Dear colleague,

A small correction $\delta V$ to the potential curve of a diatomic molecule moves each level by the average of $\delta V$ over that level. To leading order in the vibrational amplitude, your line positions then respond to two numbers, the slope and the curvature of $\delta V$ at the equilibrium distance. I derive both statements here, work out for a Morse bond what a cubic term adds, and finish with the diagonal Born–Oppenheimer correction in a model of H₂ and D₂.

**Premises and conventions**

I take a molecule in a single $^1\Sigma^+$ electronic state and leave out coupling to other states. The nuclei have masses $M_1$ and $M_2$, reduced mass $\mu=M_1M_2/(M_1+M_2)$ and separation $r$. The radial wavefunction $u(r)$ is real, vanishes at the origin and at infinity, and is normalised by $\int u^2\,dr=1$. It obeys $Hu=Eu$ with

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+\frac{\hbar^2J(J+1)}{2\mu r^2}+V(r)+\lambda\,\delta V(r). \tag{1}$$

The correction $\delta V$ is a smooth function of $r$, the same for all $v$ and $J$, and it leaves the kinetic operator unchanged. The parameter $\lambda$ counts orders: $\lambda=0$ gives the uncorrected curve and $\lambda=1$ the corrected one. A $\delta$ in front of any other quantity means its derivative with respect to $\lambda$ at $\lambda=0$, that is, its first-order change.

The curve $V$ has a single minimum, at $r_e$, where I set $V=0$. Primes denote derivatives with respect to $r$, and a subscript $e$ on a function means its value at this uncorrected minimum. I define

$$k=V''_e>0,\qquad \omega=\sqrt{k/\mu},\qquad B=\frac{\hbar^2}{2\mu r_e^2},$$

so that $B$ is the equilibrium rotational constant, expressed as an energy.

I consider bound levels whose energies and wavefunctions are differentiable in $\lambda$. At fixed $J$ they are nondegenerate: two solutions with the same energy have a constant Wronskian, which vanishes at the origin, so they are proportional. Each level can therefore be followed as $\lambda$ changes. I write $|vJ\rangle$ for its state at $\lambda=0$.

**The shift of a level**

Differentiate $E=\langle u|H|u\rangle$ with respect to $\lambda$. Because $H$ is Hermitian and $Hu=Eu$, the two terms that contain the derivative of $u$ combine into $E$ times the derivative of the norm:

$$\frac{dE}{d\lambda}=\langle u|\delta V|u\rangle+E\,\frac{d}{d\lambda}\langle u|u\rangle .$$

The norm is constant, so the last term vanishes. This is the Hellmann–Feynman theorem, and at $\lambda=0$ it gives

$$\delta E_{vJ}=\langle vJ|\delta V|vJ\rangle=\int_0^\infty u_{vJ}^2(r)\,\delta V(r)\,dr. \tag{2}$$

No assumption about the amplitude of vibration has entered. A line moves by the difference of two such averages, so a constant added to $\delta V$ drops out of every line position.

Equation (2) also supplies the Jacobian for refining a curve against your data. Write $\delta V=\sum_j p_jf_j(r)$, with chosen functions $f_j$ and adjustable coefficients $p_j$. Each $p_j$ can play the part of $\lambda$. For line $n$, with energy $\Delta E_n$, upper state $|n_+\rangle$ and lower state $|n_-\rangle$,

$$A_{nj}=\frac{\partial\,\Delta E_n}{\partial p_j}=\langle n_+|f_j|n_+\rangle-\langle n_-|f_j|n_-\rangle. \tag{3}$$

Let $d_n$ be the observed minus the calculated line energy and $w_n$ a positive weight. To first order the residual after correction is $d_n-\sum_jA_{nj}p_j$. Setting the derivatives of the weighted sum of squared residuals to zero gives

$$A^{\mathsf T}WA\,p=A^{\mathsf T}Wd,\qquad W=\mathrm{diag}(w_n).$$

These equations have a unique solution when the columns of $A$ are independent. One set of wavefunctions yields the whole matrix $A$, whatever the number of parameters.

**How the minimum and its curvature move**

The minimum of the corrected curve satisfies $V'(r)+\lambda\,\delta V'(r)=0$. Differentiating this condition with respect to $\lambda$ at $\lambda=0$ gives $k\,\delta r_e+\delta V'_e=0$, or

$$\delta r_e=-\frac{\delta V'_e}{k}. \tag{4}$$

The force constant is $V''+\lambda\,\delta V''$ evaluated at the displaced minimum. It changes because the correction has a curvature of its own, and because the minimum moves to a place where $V$ has a different curvature:

$$\delta k=\delta V''_e+V'''_e\,\delta r_e=\delta V''_e-\frac{V'''_e}{k}\,\delta V'_e .$$

With $x=r-r_e$, the Morse curve of depth $D$ and range parameter $\beta$ is

$$V=D\left(1-e^{-\beta x}\right)^2=D\beta^2x^2-D\beta^3x^3+\dots,$$

so it has $k=2D\beta^2$ and $V'''_e=-3\beta k$. For any other curve I define $\beta=-V'''_e/(3k)$, which is all that "Morse-like" needs to mean here. Then $\delta k=\delta V''_e+3\beta\,\delta V'_e$. From $k=\mu\omega^2$ we have $\delta\omega=\delta k/(2\mu\omega)$, and therefore

$$\boxed{\;\delta(\hbar\omega)=\frac{\hbar}{\mu\omega}\left[\frac12\,\delta V''_e+\frac{3\beta}{2}\,\delta V'_e\right]\;} \tag{5}$$

Since $B$ is proportional to $r_e^{-2}$, equation (4) gives

$$\boxed{\;\frac{\delta B}{B}=-\frac{2\,\delta r_e}{r_e}=\frac{2\,\delta V'_e}{k\,r_e}\;} \tag{6}$$

A correction with negative slope thus lengthens the bond and lowers $B$. For $\beta>0$ its slope also lowers the frequency.

**From the curve to your lines**

To connect (5) and (6) with level shifts, I evaluate (2) under one added premise, that of small amplitudes. I expand every function of $r$ in powers of $x$, let $x$ run over the whole line, and order the result at fixed $v$ and $J$ in powers of the oscillator length $\ell=\sqrt{\hbar/(\mu\omega)}$. Equation (2) becomes

$$\delta E_{vJ}=\delta V_e+\delta V'_e\langle x\rangle+\tfrac12\,\delta V''_e\langle x^2\rangle+\dots \tag{7}$$

To count orders, put $x=\ell\xi$ and note that $\hbar\omega=k\ell^2$ and $B=k\ell^4/(2r_e^2)$. The uncorrected Hamiltonian divided by $\hbar\omega$ is then a harmonic oscillator in $\xi$ plus terms with positive powers of $\ell$. Both it and $x$ are unchanged when $\ell$ and $\xi$ change sign together, so the series for each moment $\langle x^n\rangle$ contains no odd powers of $\ell$. The moments with $n\ge3$, omitted in (7), therefore begin at order $\ell^4$ or beyond.

Rotation reaches the wavefunction through the $x$-dependent part of the centrifugal term $BJ(J+1)(1-2x/r_e+\dots)$. In units of $\hbar\omega$ this part is of order $\ell^3$. Hence $J$ enters $\langle x\rangle$ at order $\ell^4$ and the higher moments at order $\ell^6$ or beyond.

The leading term of the second moment is the harmonic one,

$$\langle x^2\rangle=\ell^2\left(v+\tfrac12\right).$$

For the first moment I use the fact that the commutator of $d/dx$ with $H$ has zero average in an eigenstate, which says that the mean force vanishes. Keeping the leading term without $J$ and the leading term with $J$,

$$k\langle x\rangle+\tfrac12V'''_e\langle x^2\rangle-\frac{2BJ(J+1)}{r_e}=0 .$$

With $V'''_e=-3\beta k$ this gives

$$\langle x\rangle=\frac{3\beta}{2}\,\ell^2\left(v+\tfrac12\right)+\frac{2BJ(J+1)}{k\,r_e}.$$

Insert both moments in (7). The coefficient of $v+\tfrac12$ is the right side of (5), and the coefficient of $J(J+1)$ is $B$ times the right side of (6):

$$\delta E_{vJ}=\delta V_e+\delta(\hbar\omega)\left(v+\tfrac12\right)+\delta B\,J(J+1)+O(\ell^4)+J(J+1)\,O(\ell^6). \tag{8}$$

The first remainder is independent of $J$, so it cancels from rotational intervals. To leading order the interval $v=0\to1$ at $J=0$ moves by $\delta(\hbar\omega)$, and the interval $J=0\to2$ at fixed $v$ moves by $6\,\delta B$.

The constant $\delta V_e$ cancels from all intervals, which leaves the slope and the curvature. Conversely, changes in your two constants determine them:

$$\delta V'_e=\frac{k\,r_e}{2}\,\frac{\delta B}{B},\qquad \delta V''_e=2k\,\frac{\delta\omega}{\omega}-3\beta\,\delta V'_e .$$

At this order every column of the Jacobian (3) is a combination of the same two vectors, whose entries are the changes of $v$ and of $J(J+1)$ in each line. For one isotopologue its rank is then at most two, and any further parameter has to be determined through the remainders in (8).

**A Morse bond without the amplitude expansion**

For a Morse curve with $J=0$ and $x$ on the whole line, I can evaluate (2) in closed form. Set $y=1-e^{-\beta x}$, so that $V=Dy^2$, and take the correction to be

$$\delta V=a_0+a_1y+a_2y^2+a_3y^3. \tag{9}$$

Inserting $y=\beta x-\tfrac12\beta^2x^2+\tfrac16\beta^3x^3-\dots$ gives $\delta V_e=a_0$ and

$$\delta V'_e=\beta a_1,\qquad \delta V''_e=\beta^2(2a_2-a_1),\qquad \delta V'''_e=\beta^3(a_1-6a_2+6a_3). \tag{10}$$

The bound levels of the Morse oscillator are

$$E_v=D\,(2s-s^2),\qquad s=\frac{v+\tfrac12}{\Lambda}<1,\qquad \Lambda=\frac{\sqrt{2\mu D}}{\hbar\beta}=\frac{1}{\beta^2\ell^2}.$$

Apply the Hellmann–Feynman theorem with $D$ as the parameter, for which $\partial H/\partial D=y^2$. The product $Ds$ is proportional to $\sqrt D$, while $Ds^2$ is independent of $D$, so $\langle y^2\rangle=\partial E_v/\partial D=s$. The mean of $V'=2D\beta\,y(1-y)$ vanishes, so $\langle y\rangle=\langle y^2\rangle=s$.

For $\langle y^3\rangle$ I need one more relation. Differentiate the density $\rho=u^2$ three times, replacing $u''$ by $2\mu(V-E_v)u/\hbar^2$ wherever it appears. The result is

$$\frac{\hbar^2}{4\mu}\,\rho'''=2(V-E_v)\,\rho'+V'\rho .$$

Multiply by a function $g(x)$ and integrate by parts. If the boundary terms vanish,

$$\langle gV'\rangle+2\langle g'(V-E_v)\rangle=\frac{\hbar^2}{4\mu}\langle g'''\rangle .$$

Choose $g=1-y=e^{-\beta x}$. The boundary terms do vanish, because $g$ and $\rho$ both decay at large positive $x$ and $\rho$ falls faster than any exponential inside the repulsive wall. With $g'=-\beta g$ and $g'''=-\beta^3g$, division by $2D\beta$ gives

$$\langle y-3y^2+2y^3\rangle+(2s-s^2)(1-s)=-\frac{1-s}{4\Lambda^2}.$$

Using $\langle y\rangle=\langle y^2\rangle=s$, solving for $\langle y^3\rangle$ and averaging (9), I obtain

$$\delta E_{v0}=a_0+(a_1+a_2)\,s+a_3\left[\frac32s^2-\frac12s^3-\frac{1-s}{8\Lambda^2}\right]. \tag{11}$$

By (10), $a_1+a_2=\left(\tfrac12\delta V''_e+\tfrac32\beta\,\delta V'_e\right)/\beta^2$. Since $1/\Lambda=\beta^2\hbar/(\mu\omega)$, the second term of (11) equals $\delta(\hbar\omega)(v+\tfrac12)$, with $\delta(\hbar\omega)$ given by (5). For $a_3=0$, equation (8) therefore holds without remainder for every bound $J=0$ level of this oscillator.

For the fundamental interval, subtract (11) at $s=1/(2\Lambda)$ from its value at $s=3/(2\Lambda)$:

$$\delta(E_{10}-E_{00})=\delta(\hbar\omega)+\frac{3a_3}{\Lambda^2}\left(1-\frac{1}{2\Lambda}\right). \tag{12}$$

The cubic term carries one more power of $1/\Lambda$ than $\delta(\hbar\omega)=(a_1+a_2)/\Lambda$.

**The diagonal Born–Oppenheimer correction and its mass dependence**

Write the molecular wavefunction as a product $\phi\chi$ of a real, normalised electronic eigenfunction $\phi$ for clamped nuclei and a nuclear function $\chi$. Let $\nabla_\alpha$ be the gradient with respect to nucleus $\alpha$ at fixed laboratory positions of the electrons, and let round brackets denote integration over the electrons. Then

$$(\phi|\nabla_\alpha^2|\phi\chi)=\nabla_\alpha^2\chi+2(\phi|\nabla_\alpha\phi)\cdot\nabla_\alpha\chi+(\phi|\nabla_\alpha^2\phi)\,\chi .$$

Differentiating $(\phi|\phi)=1$ once gives $(\phi|\nabla_\alpha\phi)=0$. Differentiating again gives $(\phi|\nabla_\alpha^2\phi)=-(\nabla_\alpha\phi|\nabla_\alpha\phi)$. The nuclear kinetic energy, averaged over the electrons, thus supplies the kinetic operator for $\chi$ plus the potential

$$\delta V=\sum_{\alpha=1,2}\frac{\hbar^2}{2M_\alpha}\,(\nabla_\alpha\phi|\nabla_\alpha\phi).$$

This is the diagonal Born–Oppenheimer, or adiabatic, correction. Translating or rotating the molecule leaves it unchanged, so it is a function of $r$, as (1) requires.

The clamped-nuclei problem contains no nuclear mass. Hence H₂ and D₂ share the same $V$ and $\phi$, and for two nuclei of equal mass $M$ the correction is proportional to $1/M$. With $\mu=M/2$ and $\mu\omega=\sqrt{k\mu}$, equations (4) to (6) give

$$\delta r_e\propto M^{-1},\qquad \delta(\hbar\omega)\propto M^{-3/2},\qquad \delta B\propto M^{-2}.$$

Both $\delta\omega/\omega$ and $\delta B/B$ are then proportional to $1/M$. With subscripts H and D for the two isotopologues, the ratio of their harmonic frequencies changes by

$$\frac{\delta(\omega_{\mathrm H}/\omega_{\mathrm D})}{\omega_{\mathrm H}/\omega_{\mathrm D}}=\left(1-\frac{M_{\mathrm H}}{M_{\mathrm D}}\right)\frac{\delta\omega_{\mathrm H}}{\omega_{\mathrm H}}. \tag{13}$$

A mass-independent correction, such as a relativistic term evaluated for clamped nuclei, also obeys (5) and (6). It gives the same $\delta\omega/\omega$ and the same $\delta B/B$ in both isotopologues, and so leaves their ratios unchanged. Within (1), this difference lets you separate the two kinds of correction.

**Numbers for a model of H₂ and D₂**

I use the nuclear masses $M_{\mathrm H}$ = 1.007276 amu and $M_{\mathrm D}$ = 2.013553 amu, and quote energies divided by $hc$. All parameters of the curve and of the correction are assumed, so the results belong to the model.

The assumed Morse curve has $D$ = 38000 cm⁻¹, $\beta$ = 2 Å⁻¹ and $r_e$ = 0.74 Å. The correction for H₂ has the form (9), with the assumed values $\delta V_e$ = 115 cm⁻¹, $\delta V'_e$ = −50 cm⁻¹ Å⁻¹, $\delta V''_e$ = 140 cm⁻¹ Å⁻² and $\delta V'''_e$ = −300 cm⁻¹ Å⁻³. Equation (10) turns these into $a_1$ = −25 cm⁻¹, $a_2$ = 5 cm⁻¹ and $a_3$ = 2.92 cm⁻¹. For D₂ the whole correction is multiplied by $M_{\mathrm H}/M_{\mathrm D}$ = 0.50025.

For comparison I diagonalise (1) at $\lambda=0$ and at $\lambda=1$ and subtract the intervals, which involves no expansion in $\lambda$ or $\ell$. I use a sinc-function grid of 40 points $r_i=i\Delta$, with $i=1,2,\dots$ and $\Delta$ = 0.05 Å. The potential terms are diagonal on this grid. The kinetic matrix, in units of $\hbar^2/(2\mu\Delta^2)$, has diagonal elements $\pi^2/3$ and off-diagonal elements $2(-1)^{i-j}/(i-j)^2$.

| Quantity | H₂ model | D₂ model |
|---|---|---|
| $\Lambda$ | 16.85 | 23.82 |
| $\hbar\omega$ (cm⁻¹) | 4511.2 | 3190.7 |
| $B$ (cm⁻¹) | 61.12 | 30.58 |
| $\delta r_e$ from (4) (pm) | 0.0164 | 0.00823 |
| Ground-level shift from (11) (cm⁻¹) | 114.41 | 57.32 |
| $\delta(\hbar\omega)$ from (5) (cm⁻¹) | -1.1872 | -0.4200 |
| Shift of $v=0\to1$ at $J=0$, from (12) (cm⁻¹) | -1.1572 | -0.4125 |
| The same shift on the grid (cm⁻¹) | -1.1570 | -0.4124 |
| $6\,\delta B$ from (6) (cm⁻¹) | -0.1630 | -0.0408 |
| Shift of $J=0\to2$ at $v=0$, on the grid (cm⁻¹) | -0.1604 | -0.0404 |

In the H₂ model the curvature term of (5) contributes 1.039 cm⁻¹ and the slope term -2.226 cm⁻¹. The slope term is the larger in magnitude, so the frequency falls although the correction has positive curvature. By (13), the ratio of the two harmonic frequencies changes by the fraction −1.32 × 10⁻⁴.

Equation (12) agrees with the grid to within one part in a thousand for both isotopologues. With slope and curvature alone, equations (5) and (6) differ from the grid shifts of the H₂ model by 2.6 % for the vibrational interval and 1.6 % for the rotational one. For the D₂ model the differences are 1.8 % and 0.96 %.

How far up the vibrational ladder do slope and curvature suffice? I plot the shift of the interval $v\to v+1$ at $J=0$ from (11), drawn as a continuous function of $v$ for both models with the parameters above, together with the constant $\delta(\hbar\omega)$ from (5). The cubic term opens a gap that is small for the fundamental and widens with $v$, reaching 22 % of $|\delta(\hbar\omega)|$ for $v=15\to16$, the last bound interval of the H₂ model.

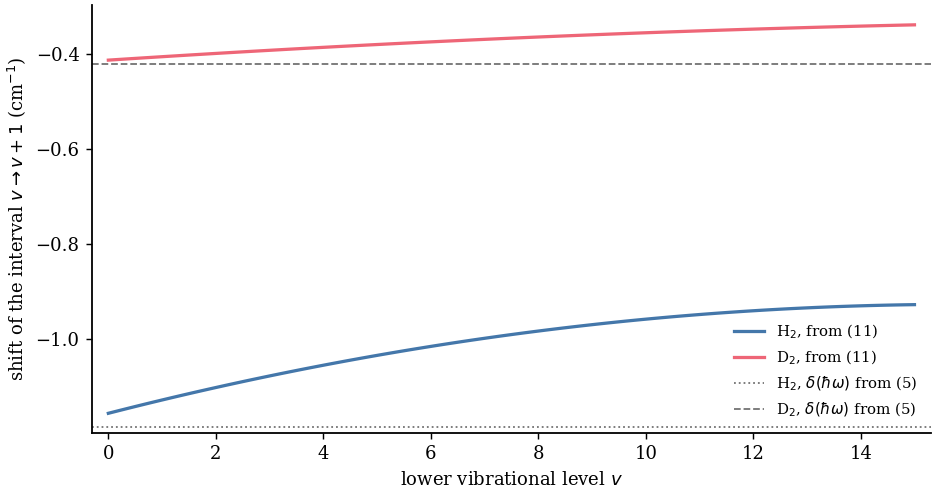

With best regards